\section*{Sigmoidal removal of a chlorinated WSe$_2$ trilayer by Ne ions}

\subsection*{Problem}

The top Se--W--Se trilayer of a 2H-WSe$_2$ crystal has been chlorinated. From time $t=0$ it is exposed at normal incidence to Ne$^+$ ions of fixed energy and current density $J=0.1\ \mathrm{mA\,cm^{-2}}$. The compiled lattice constants are $a=3.282$~\AA{} and $c=12.96$~\AA{} (listed in arXiv:1605.07067). The hexagonal cell spans two trilayers and holds one formula unit in each. The three atoms of one formula unit are called a \emph{column}, and a column is \emph{cleared} when all three have left. Adopt the following model.

\begin{enumerate}
\item The ions arrive independently and uniformly at random. Their flux is $\Phi=J/q_e$, with $q_e$ the elementary charge, and their fluence is $F=\Phi t$.
\item The atoms of a column leave in order: top Se, W, bottom Se. One ion takes at most one atom from a column, and no atom is redeposited.
\item A fluence increment $dF$ removes the uppermost remaining atom with probability $s\,dF$, independently of the column's history and of its neighbours. The cross-section is the same for all three steps and has the assumed value $s=0.01\ \mathrm{nm^2}$.
\item Each column shields one column of the unchlorinated second trilayer until it is cleared. From then on, the top Se atom of that lower column is removed with cross-section $rs$, where the ratio has the assumed value $r=0.02$. A lower column that has lost this atom is called \emph{damaged}.
\end{enumerate}

All yields, times and fractions below belong to this model with its assumed $s$ and $r$.

\begin{itemize}
\item[(a)] Find the fraction of columns not yet cleared as a function of fluence. Evaluate the mean time per step and the initial yield in atoms per ion.
\item[(b)] Find the cleared fraction at $t_1=4$~s and at $t_2=50$~s. At $t_2$, find also the fraction of the trilayer's atoms that has been removed.
\item[(c)] When is clearing fastest, and when has the uncleared fraction fallen to $\varepsilon=0.01$?
\item[(d)] Find the damaged fraction at the latter time. Give a condition on $r$ that suffices to keep it at or below $\varepsilon$.
\end{itemize}

\subsection*{Solution}

\paragraph{Result.}
Let $g=sF$ be the reduced fluence. Under premises 1--3 the fraction of columns not cleared is
\begin{equation}
S(g)=e^{-g}\left(1+g+\frac{g^2}{2}\right).
\label{eq:S}
\end{equation}
The cleared fraction $P=1-S$ is sigmoidal, with its inflection at $g=2$, and starts as
\begin{equation}
P(g)=\frac{g^3}{6}-\frac{g^4}{8}+O(g^5).
\label{eq:onset}
\end{equation}
The mean number of atoms removed per column of the top trilayer is
\begin{equation}
N(g)=3-e^{-g}\left(3+2g+\frac{g^2}{2}\right).
\label{eq:N}
\end{equation}
With premise 4 and $0<r<1$, the damaged fraction of the second trilayer is
\begin{equation}
D(g)=P(g)-\frac{e^{-rg}}{(1-r)^3}\,P\bigl((1-r)g\bigr)\le r\,\bigl[g-N(g)\bigr].
\label{eq:D}
\end{equation}

\paragraph{Proof of the removal law.}
Let $p_k(g)$ be the fraction of columns that have lost $k$ atoms, for $k=0,1,2$. In an increment $dg=s\,dF$, a fraction $dg$ of each of these populations passes to the next state. Hence
\begin{equation}
\frac{dp_0}{dg}=-p_0,\qquad
\frac{dp_1}{dg}=p_0-p_1,\qquad
\frac{dp_2}{dg}=p_1-p_2,\qquad
\frac{dP}{dg}=p_2,
\label{eq:rates}
\end{equation}
with $p_0(0)=1$ and $p_1(0)=p_2(0)=P(0)=0$. The substitution $p_k=e^{-g}u_k$ turns the first three equations into $u_0'=0$, $u_1'=u_0$ and $u_2'=u_1$, where a prime denotes $d/dg$. Successive integration gives $u_0=1$, $u_1=g$ and $u_2=g^2/2$, so that
\begin{equation}
p_k(g)=\frac{g^k}{k!}\,e^{-g},\qquad k=0,1,2.
\label{eq:pk}
\end{equation}
The sum $p_0+p_1+p_2$ is Eq.~\eqref{eq:S}.

The last of Eqs.~\eqref{eq:rates} gives
\begin{equation}
P(g)=\int_0^g\frac{x^2}{2}\,e^{-x}\,dx.
\label{eq:Pint}
\end{equation}
Inserting $e^{-x}=1-x+O(x^2)$ yields Eq.~\eqref{eq:onset}. Since $e^{-g}\le e^{-x}\le1$ on the interval of integration, the cubic law also provides the bounds
\begin{equation}
\frac{g^3}{6}\,e^{-g}\le P(g)\le\frac{g^3}{6}.
\label{eq:bounds}
\end{equation}
The slope $P'=g^2e^{-g}/2$ is positive for $g>0$, and
\begin{equation}
P''=\frac{g\,(2-g)}{2}\,e^{-g}
\end{equation}
changes from positive to negative at $g=2$. The curve therefore rises from zero with zero slope, is steepest at $g=2$, and saturates at one. At the inflection, $P=1-5e^{-2}$ and $P'=2e^{-2}$.

By Eq.~\eqref{eq:Pint}, $x^2e^{-x}/2$ is the probability density of the reduced fluence $x$ at which a column is cleared. From $\int_0^\infty x^m e^{-x}dx=m!$ its first two moments are $3$ and $12$. The mean is thus $3$ and the standard deviation $\sqrt3$.

\paragraph{Proof of the atom count.}
Weighting each state by the number of atoms it has lost gives $N=p_1+2p_2+3P$, which with Eqs.~\eqref{eq:S} and \eqref{eq:pk} becomes Eq.~\eqref{eq:N}. Differentiation gives $N'=S$. With $n$ columns per unit area, the yield of W and Se atoms from the top trilayer per incident ion is
\begin{equation}
Y=n\,\frac{dN}{dF}=n\,s\,S(g).
\label{eq:Y}
\end{equation}
Because $S$ decreases, $N$ starts linearly and is concave, while the cleared fraction $P$ is sigmoidal.

\paragraph{Proof of the damage law.}
A lower column uncovered at reduced fluence $x$ is still intact at $g$ with probability $e^{-r(g-x)}$. Averaging over the clearing density gives
\begin{equation}
D(g)=\int_0^g\frac{x^2}{2}\,e^{-x}\left[1-e^{-r(g-x)}\right]dx.
\label{eq:Dint}
\end{equation}
The first term in the bracket contributes $P(g)$. In the second, the substitution $y=(1-r)x$ reproduces the integral of Eq.~\eqref{eq:Pint} with upper limit $(1-r)g$ and prefactor $e^{-rg}/(1-r)^3$. This proves the equality in Eq.~\eqref{eq:D}.

Differentiating Eq.~\eqref{eq:Dint} gives $D'=r(P-D)$. For $g>0$ the bracket lies between zero and one inside the interval, so $0<D<P$. Consequently $D$ increases with $g$, and $D'\le rP=r(1-N')$. Integration from zero proves the inequality in Eq.~\eqref{eq:D}.

\paragraph{(a) Scales.}
The uncleared fraction is Eq.~\eqref{eq:S} with $g=s\Phi t=t/\tau$, where $\tau$ is the mean time per step. The flux and this time are
\begin{equation}
\Phi=\frac{J}{q_e}=6.24\ \mathrm{nm^{-2}\,s^{-1}},\qquad
\tau=\frac{1}{s\Phi}=16.0\ \mathrm{s}.
\end{equation}
One column occupies the area $\sqrt3\,a^2/2$, and one trilayer the height $d=c/2$:
\begin{equation}
n=\frac{2}{\sqrt3\,a^2}=10.7\ \mathrm{nm^{-2}},\qquad
d=0.648\ \mathrm{nm}.
\end{equation}
Since $S(0)=1$, Eq.~\eqref{eq:Y} gives the initial yield
\begin{equation}
Y_0=ns=\left(10.7\ \mathrm{nm^{-2}}\right)\left(0.01\ \mathrm{nm^2}\right)=0.107
\end{equation}
atoms per ion.

\paragraph{(b) Two exposures.}
At $t_1$ the reduced fluence is $g_1=t_1/\tau=0.250$, and Eq.~\eqref{eq:S} gives
\begin{equation}
P(g_1)=0.215\,\%.
\end{equation}
This lies between the bounds of Eq.~\eqref{eq:bounds}, which are $0.202\,\%$ and the cubic value $g_1^3/6=0.259\,\%$.

At $t_2$ the reduced fluence is $g_2=3.12$, and the populations are
\begin{equation}
p_0=0.0441,\qquad p_1=0.138,\qquad p_2=0.215,\qquad P=0.603.
\end{equation}
Equation~\eqref{eq:N} gives $N=2.38$ atoms per column. The fraction of atoms removed is $N/3=79.2\,\%$, which corresponds to an equivalent depth $Nd/3=0.514$~nm. It exceeds the cleared fraction, $60.3\,\%$, by the contribution $(p_1+2p_2)/3$ of the partly stripped columns.

The gap between the fraction of atoms removed, $N/3$, and the cleared fraction $P$ is followed through the exposure in the figure, together with the populations $p_1$ and $p_2$ that cause it, for $J=0.1\ \mathrm{mA\,cm^{-2}}$ and the assumed $s=0.01\ \mathrm{nm^2}$, so that $\tau=16.0$~s. Atoms leave from the start and $N/3$ rises linearly, whereas $P$ lags and is sigmoidal because each column must first pass through both partly stripped states. Clearing is steepest at $t=2\tau$, where $p_2$ peaks, and the gap closes as $p_1$ and $p_2$ decay.

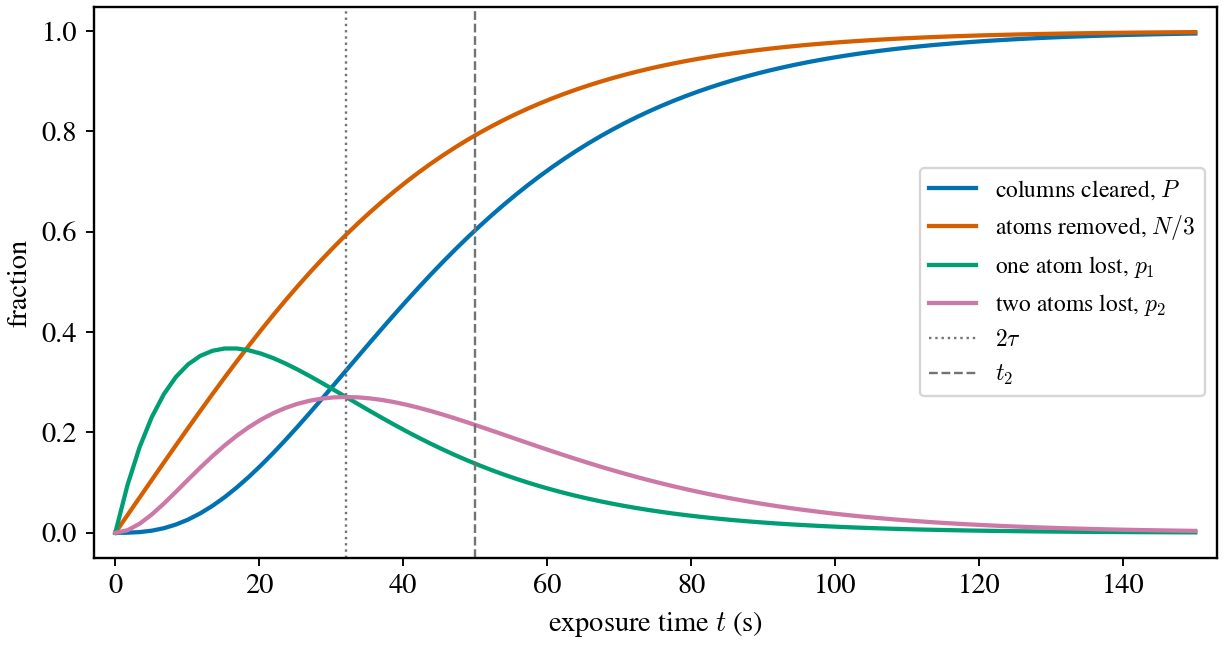

\paragraph{(c) Fastest clearing and end point.}
Clearing is fastest at $t=2\tau=32.0$~s, when $32.3\,\%$ of the columns are cleared. The rate there is
\begin{equation}
\left.\frac{dP}{dt}\right|_{\max}=\frac{2e^{-2}}{\tau}=0.0169\ \mathrm{s^{-1}}.
\end{equation}
The mean clearing time is $3\tau=48.1$~s, with standard deviation $\sqrt3\,\tau=27.8$~s.

Since $S$ falls monotonically from one to zero, the end-point condition
\begin{equation}
e^{-g_*}\left(1+g_*+\frac{g_*^2}{2}\right)=\varepsilon
\end{equation}
has a single positive root. Numerical solution gives $g_*=8.41$, and therefore
\begin{equation}
F_*=\frac{g_*}{s}=841\ \mathrm{nm^{-2}},\qquad
t_*=g_*\tau=135\ \mathrm{s}.
\end{equation}
This amounts to $F_*/n=78.4$ ions per column.

\paragraph{(d) Damage to the second trilayer.}
At the end point, Eq.~\eqref{eq:D} gives
\begin{equation}
D(g_*)=10.2\,\%,
\end{equation}
below its upper bound $r[g_*-N(g_*)]=10.8\,\%$ but above $\varepsilon$. A shorter exposure leaves $S>\varepsilon$, and a longer one increases $D$. With the assumed $r$, no exposure time brings both the uncleared and the damaged fraction to $\varepsilon$ or below. Changing $J$ does not alter this, because both fractions depend on $J$ and $t$ through $g$.

By the inequality in Eq.~\eqref{eq:D}, both requirements are met at $g_*$ if the cross-section of the chlorinated trilayer exceeds that of the unchlorinated one by a factor
\begin{equation}
\frac1r\ge\frac{g_*-N(g_*)}{\varepsilon}=542.
\end{equation}